Energy per bit of a multivalued bus at fixed level spacing

Each wire of a ternary bus is modelled as a constant capacitance C = 200 fF to ground. Its r = 3 levels are V_k = kd, with k = 0, …, r − 1 and d = 0.4 V. Each level has its own ideal supply, which can deliver and absorb charge, and a resistive switch joins the wire to the supply of the new level until the voltage settles. Successive symbols are independent and all levels are equally likely, so a symbol carries log₂ r bits. The task is to find the mean energy dissipated per bit.

Wrong attempt (the result is false)

(1) The full swing is V = (r − 1)d.
(2) A new symbol differs from the old one with probability 1 − 1/r.
(3) Every transition dissipates CV².
(4) The mean per bit is therefore

E_wrong = C d² (r − 1)³ / (r log₂ r).

For the ternary bus this gives 53.8 fJ per bit.

The symptom

Take the wire from level 0 to level 1 and back. On the way up, the supply at d delivers the charge Cd and hence the energy Cd². On the way down, the charge flows into the supply at 0 V, which exchanges no energy. The capacitor ends as it began, so the cycle dissipates Cd². Line (3) assigns it 2C(2d)² = 8Cd², eight times the energy supplied.

The faulty line

Line (3) is at fault. It charges each transition with the full swing, whatever the actual step, and it omits the factor ½ that belongs to a single transition.

Mended derivation

Let the wire go from V_i to V_j. With v the wire voltage, the current into the wire is C dv/dt and the voltage across the switch is V_j − v. The heat in the switch is

E_ij = ∫ C (V_j − v) dv, from V_i to V_j,
  = ½ C (V_j − V_i)² = ½ C d² (j − i)².

This holds for steps up and down, and it gives zero for i = j.

Since i and j are independent and have the same distribution, the mean of (j − i)² is twice the variance of i. That variance is

(r − 1)(2r − 1)/6 − (r − 1)²/4 = (r² − 1)/12.

The mean heat per symbol is thus C d² (r² − 1)/12, and per bit

E_bit = C d² (r² − 1) / (12 log₂ r).

To compare radices, treat r as a real variable x > 1. The derivative of (x² − 1)/ln x has the sign of g(x) = 2x² ln x − x² + 1. Because g(1) = 0 and g′(x) = 4x ln x > 0, g is positive for x > 1. Hence E_bit increases with r, and among the integers r ≥ 2 binary signalling costs least at fixed C and d.

The increase of E_bit with r is plotted for C = 200 fF and d = 0.4 V, with the curve for real x and points at the integers from 2 to 8. The curve rises throughout, and the lowest point is the binary one, at 8 fJ per bit.

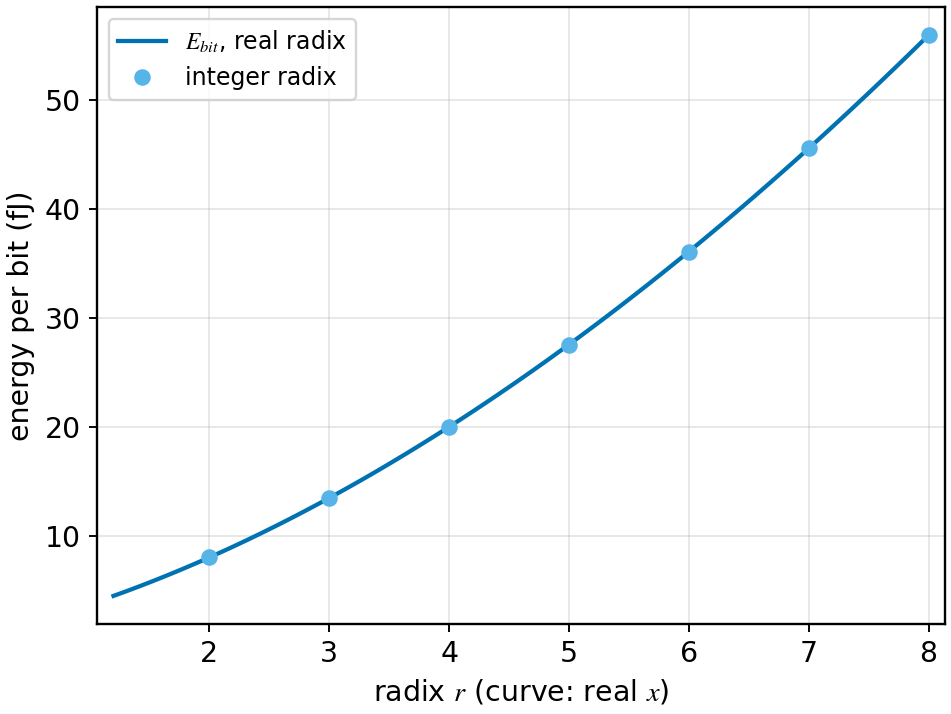

Size of the error

For the ternary bus the correct value is 13.5 fJ per bit. The wrong attempt exceeds it by 40.4 fJ per bit. In general

E_wrong / E_bit = 12(r − 1)² / [r(r + 1)],

which is 4 for r = 3 and 2 for r = 2. A binary wire with the same C and d dissipates 8 fJ per bit. The true ternary penalty is therefore a factor of 1.68, whereas the slip gives 3.36, twice as much.